# What a refractive index says about porosity

**Lecturer:** Begin with the data. The film is porous methylsilsesquioxane with a given skeleton index of 1.42. Its own index is given as 1.25, with reading limits of ±0.002. You want the pore volume fraction $p$.

**Student:** I write $k$ for the relative permittivity of the film at the ellipsometer's wavelength and $k_m$ for that of the solid. Both materials are nonmagnetic and lossless, so $k=n^2$. The pores are empty, with permittivity 1, and the skeleton keeps the index of the dense solid.

**Lecturer:** Add three premises. The film is isotropic, its pores and walls are far smaller than the wavelength, so electrostatics applies, and it is far thicker than its pores, so it has a bulk permittivity. Now show your attempt, which I mark as wrong from the outset.

## Wrong attempt

> **Wrong: lines W1 to W4 end in a wrong answer.**
>
> **W1.** The solid has $N$ molecules per volume, each of polarizability $\alpha$, and obeys the Clausius-Mossotti relation
> $$\frac{k_m-1}{k_m+2}=\frac{N\alpha}{3\varepsilon_0}.$$
>
> **W2.** Pores lower the number density to $(1-p)N$. However the pores are arranged, the local field is $E+P/(3\varepsilon_0)$, with $E$ and $P$ averaged over the film. Therefore
> $$\frac{k-1}{k+2}=(1-p)\,\frac{k_m-1}{k_m+2}.$$
>
> **W3.** Solving for the porosity gives
> $$p=\frac{3(k_m-k)}{(k+2)(k_m-1)},$$
> which is 37.61 %.
>
> **W4.** One index gives one porosity, so the reading is the sole source of error. To first order,
> $$\delta p=\frac{6n(k_m+2)}{(k_m-1)(k+2)^2}\,\delta n,$$
> which is 0.47 percentage points. **Answer: $p$ = 37.61 % ± 0.47 percentage points.**

**Student:** The algebra is right. I checked W3 by putting it back into W2.

**Lecturer:** The algebra is right, and the answer is still wrong, because its error bar excludes films that fit all your data.

## The symptom

**Student:** Show me one such film.

**Lecturer:** Take spherical pores, each enclosed in a solid shell, and fill space with such coated spheres of many sizes. I will derive below that this film obeys
$$\frac{k-k_m}{k+2k_m}=p\,\frac{1-k_m}{1+2k_m}.$$
Insert your index of 1.25 and solve for $p$. The result is 40.17 %, whereas your error bar ends at 38.07 %.

**Student:** Then that film must break one of my premises.

**Lecturer:** It has the same skeleton, the same empty pores and the same index, and it is isotropic. What differs is which phase surrounds the other, and your data do not contain that information. Two porosities for one index contradict W4.

## The faulty line

**Student:** W4 follows from W2, and the number density in W2 is surely $(1-p)N$.

**Lecturer:** It is. The faulty line is the second sentence of W2, which assigns one local field to every arrangement of pores. Let $E_s$ be the mean field in the solid. By the relation behind W1, the mean local field at a molecule there is
$$E_s+\frac{(k_m-1)E_s}{3}=\frac{k_m+2}{3}\,E_s .$$
W2 sets this equal to $E+P/(3\varepsilon_0)=(k+2)E/3$. It therefore claims
$$\frac{E_s}{E}=\frac{k+2}{k_m+2}\qquad\text{for every arrangement.}\tag{1}$$

**Student:** And if that ratio depends on the arrangement?

**Lecturer:** Then so does the permittivity. The pores carry no polarization, so averaging $P$ over the film gives
$$k-1=(1-p)(k_m-1)\,\frac{E_s}{E}.\tag{2}$$
This holds for every arrangement. Combining (1) with (2) returns your rule, so (1) is what has to be tested.

## The mended derivation

**Student:** Test it on a geometry where the field can be solved.

**Lecturer:** Take a core of permittivity $k_1$ and radius $a$ inside a coat of permittivity $k_2$ and outer radius $b$. The core fraction is $f=a^3/b^3$. Outside lies a medium of permittivity $k$ carrying a uniform field $E$. Choose $k$ so that the coated sphere leaves this outer field undisturbed. The potentials are
$$\phi=\begin{cases}-A\,r\cos\theta, & r<a\\[2pt] \left(-B\,r+C\,a^3/r^2\right)\cos\theta, & a<r<b\\[2pt] -E\,r\cos\theta, & r>b.\end{cases}$$
Continuity of the potential and of the normal displacement requires
$$A=B-C,\qquad k_1A=k_2(B+2C),$$
$$E=B-fC,\qquad kE=k_2(B+2fC).$$

**Student:** The first pair gives $C=B\,(k_1-k_2)/(k_1+2k_2)$. Dividing the last equation by the third gives
$$\frac{k}{k_2}=\frac{1+2f\,C/B}{1-f\,C/B},$$
and hence
$$\frac{k-k_2}{k+2k_2}=f\,\frac{k_1-k_2}{k_1+2k_2}.\tag{3}$$
But that is one sphere, and I have a film.

**Lecturer:** The sphere does not disturb the field outside it. You can therefore replace another ball of the medium by a scaled copy with the same $f$, and repeat until the remaining volume tends to zero. The applied voltage and the electrode charge stay the same throughout, so the assemblage has permittivity $k$.

**Student:** With air outside I set $k_2=1$, $k_1=k_m$ and $f=1-p$. Then (3) is my rule! So W2 was right after all.

**Lecturer:** The formula in W2 is right for that arrangement. Now put the solid outside: $k_2=k_m$, $k_1=1$ and $f=p$. Equation (3) becomes the formula I used for the symptom. Find the field in the solid for this second film.

**Student:** The field in each pore is $A$. Solving the conditions gives
$$\frac{A}{E}=\frac{3k_m}{2k_m+1+p(k_m-1)}.$$
The mean field over a coated sphere is fixed by the potential on its surface, so it is $E$. Thus $E=pA+(1-p)E_s$, and
$$\frac{E_s}{E}=\frac{2k_m+1}{2k_m+1+p(k_m-1)}.$$

**Lecturer:** Subtract the value claimed by (1), using the permittivity of this same film:
$$\frac{E_s}{E}-\frac{k+2}{k_m+2}=\frac{2p\,(k_m-1)^2}{(k_m+2)\,[\,2k_m+1+p(k_m-1)\,]}>0 .$$
For the film in the symptom the true ratio is 0.925, while (1) claims 0.887. Your line makes the field in this connected solid too weak, and by (2) it makes the permittivity too low.

## From two films to all isotropic films

**Student:** Two constructions do not cover my film. Its pores need not be spheres, and its permittivity might lie below both formulas.

**Lecturer:** The Hashin-Shtrikman theorem excludes that. It applies to every isotropic three-dimensional composite of two isotropic phases with real positive permittivities and given volume fractions. For $k_m>1$ it states $k_L(p)\le k\le k_U(p)$, with
$$k_L=1+\frac{1-p}{\dfrac{1}{k_m-1}+\dfrac{p}{3}},\qquad k_U=k_m+\frac{p}{\dfrac{1}{1-k_m}+\dfrac{1-p}{3k_m}}.\tag{4}$$
From the first formula,
$$\frac{k_L-1}{k_L+2}=\frac{(1-p)(k_m-1)}{(1-p)(k_m-1)+3+p(k_m-1)}=(1-p)\,\frac{k_m-1}{k_m+2}.$$
Clausius-Mossotti density scaling is therefore the lower bound. In the same way, $k_U$ is (3) with the solid outside.

**Student:** So at a given porosity my rule predicts the lowest permittivity any such film can have. Does a connected skeleton lie above it?

**Lecturer:** No isotropic skeleton, connected or not, lies below it. The film of solid shells has a connected skeleton and lies strictly above it. At your porosity of 37.61 %, its index would be 1.261 instead of 1.25, a shift larger than your reading limit.

**Student:** Then my porosity is too high, because my permittivity is too low.

**Lecturer:** Check the direction. Both bounds fall as $p$ rises. Let $p_L$ and $p_U$ be the porosities at which $k_L$ and $k_U$ equal the measured $k$. Since $k_L(p)\le k=k_L(p_L)$, the true porosity satisfies $p\ge p_L$. Since $k_U(p)\ge k=k_U(p_U)$, it also satisfies $p\le p_U$. Hence
$$\frac{3(k_m-k)}{(k+2)(k_m-1)}\;\le\;p\;\le\;\frac{(k_m-k)(2k_m+1)}{(k+2k_m)(k_m-1)}.\tag{5}$$
Your value is the left end. If the index is exactly 1.25, your value can be too low, but not too high.

## Size of the error

**Student:** Subtracting the ends of (5) gives the systematic width
$$\Delta=p_U-p_L=\frac{2(k_m-k)(k-1)}{(k+2)(k+2k_m)}.\tag{6}$$

**Lecturer:** Here are the values for your film.

| Quantity | Value |
|---|---|
| Lower end $p_L$, air outside | 37.61 % |
| Upper end $p_U$, solid outside | 40.17 % |
| Systematic width $\Delta$ | 2.56 percentage points |
| Reading error $\delta p$ quoted in W4 | 0.47 percentage points |
| Ratio $\Delta/\delta p$ | 5.5 |

**Student:** Perhaps I chose an unlucky index, and another film on the same skeleton would have a much larger or smaller width.

**Lecturer:** Equation (6) vanishes at $k=1$ and at $k=k_m$ and is positive between them. Setting its derivative to zero gives
$$(k_m+1)k^2+2k_mk-2k_m(k_m+1)=0,$$
which has one positive root,
$$k_*=\frac{-k_m+\sqrt{k_m^2+2k_m(k_m+1)^2}}{k_m+1}.$$
The width is therefore largest at a film index of 1.203, where it is 2.69 percentage points. That is the largest systematic width for this skeleton index. It shrinks to zero for a film that is nearly dense or nearly empty.

The systematic width $\Delta$ exceeds the reading error $\delta p$ of W4 over most of the range of film index, and falls below it only close to the two ends. Both are plotted for a skeleton index of 1.42 and reading limits of ±0.002, with your film marked near the top of the broad maximum in $\Delta$.

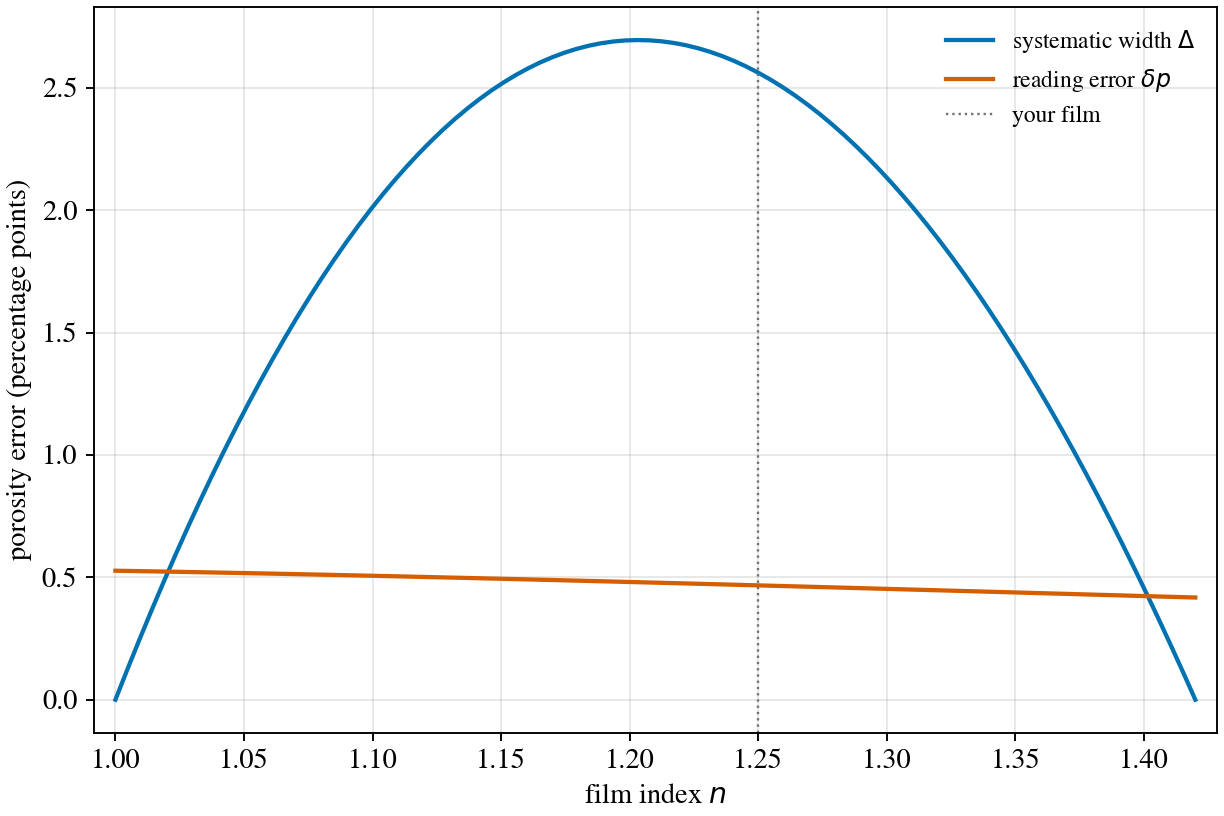

**Student:** Could I quote the midpoint of (5) and call the matter settled?

**Lecturer:** You can quote it with half the width as its limit: 38.89 % ± 1.28 percentage points for the arrangement alone. Both ends of (5) are reached by coated spheres, so your premises permit no narrower interval.

**Student:** And the reading limits?

**Lecturer:** Both ends of (5) fall as the index rises. Evaluate the lower end at $n+\delta n$ and the upper end at $n-\delta n$. **The corrected answer is a porosity between 37.14 % and 40.65 %.** Within it, the arrangement of the pores accounts for a one-sided error of up to 2.56 percentage points above your original value.